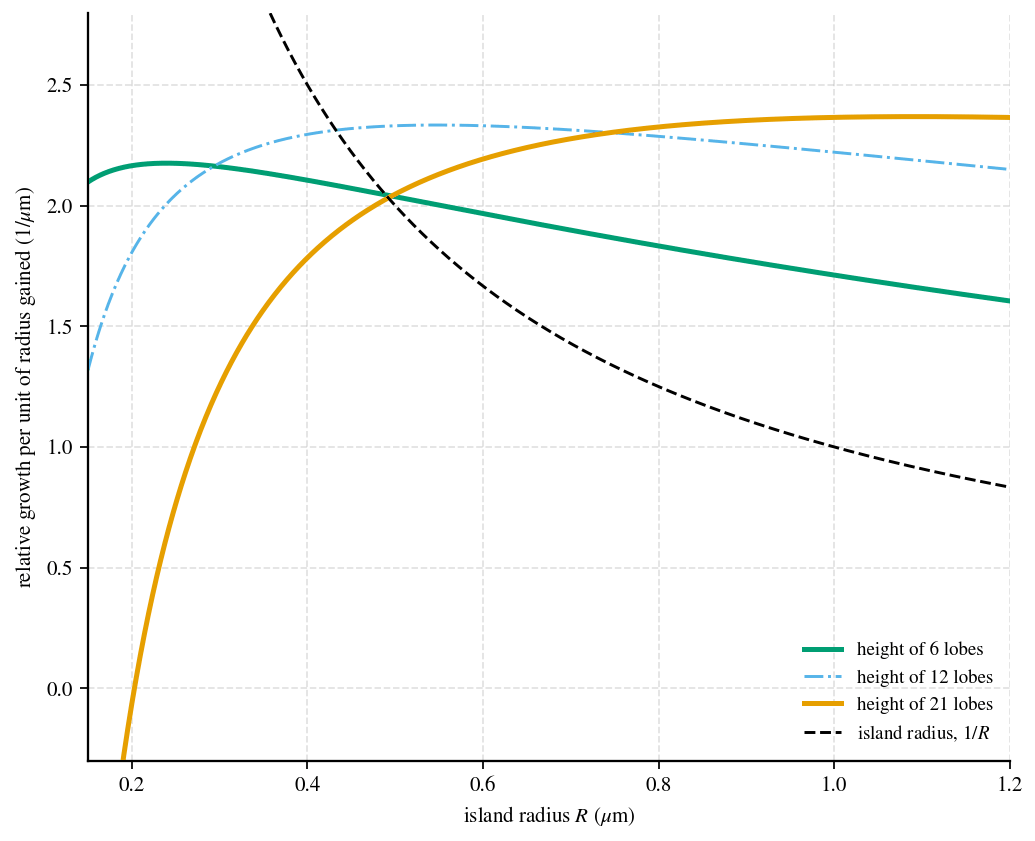

The curves come from a linear continuum model of a nearly round graphene island on copper at 1300 K, with rough, assumed values for the attachment barrier and edge energy. Atoms attach reluctantly, and line energy resists curved edges. For a distortion of height $h$ with a given number of lobes, each coloured curve shows $d\ln h/dR$.

At $R = 0.30\ \mu$m, an island carries distortions with 6, 12 and 21 lobes, all of the same very small height. It grows to $R = 1.2\ \mu$m and stays within the linear regime. How do the three heights rank at the end?

**A.** 21 lobes > 12 lobes > 6 lobes

**B.** 12 lobes > 21 lobes > 6 lobes

**C.** 12 lobes > 6 lobes > 21 lobes

**D.** 6 lobes > 12 lobes > 21 lobes

**Answer: B.**

The height ratio of two distortions follows from the area between their curves:

$$\ln\frac{h_{12}}{h_{21}}=\int_{0.30}^{1.2}\left(\frac{d\ln h_{12}}{dR}-\frac{d\ln h_{21}}{dR}\right)dR .$$

Start at $0.30\ \mu$m, where the light blue curve is about 0.9 µm⁻¹ above the orange one. Adding narrow strips up to their crossing gives an area of about 0.14 in favour of 12 lobes. From the crossing to the right edge, 21 lobes recover only about 0.06. The remaining 0.08 leaves the 12-lobe distortion taller by a factor $e^{0.08}\approx1.08$.

**Why the others fail**

- **A** is the order of the growth rates at the right edge. The orange curve is highest there, but its late advantage is too small to repay the early deficit. That deficit comes from line energy, whose relative penalty scales as $m(m+1)$ for $m$ lobes and fades as the island grows.
- **C** is the order of the rates just after the start. Six lobes do build a lead over 21, worth about 0.07 in $\ln h$. Beyond the teal–orange crossing, however, the gap opens the other way and encloses about 0.34, so 21 lobes finish well ahead of six.
- **D** is the order of the rates to the left of the teal–light blue crossing. That interval ends just before this race begins, so six lobes never have the highest rate during it.

Measuring each height relative to the island radius would subtract the same dashed curve from all three rates and leave the ranking unchanged.

The starting and finishing sizes do matter. Between 0.20 and 0.29 µm, six lobes would win. From equal heights at 0.50 µm, 21 lobes would lose only about 0.03 to 12 before their crossing, then recover 0.06 and finish first at 1.2 µm.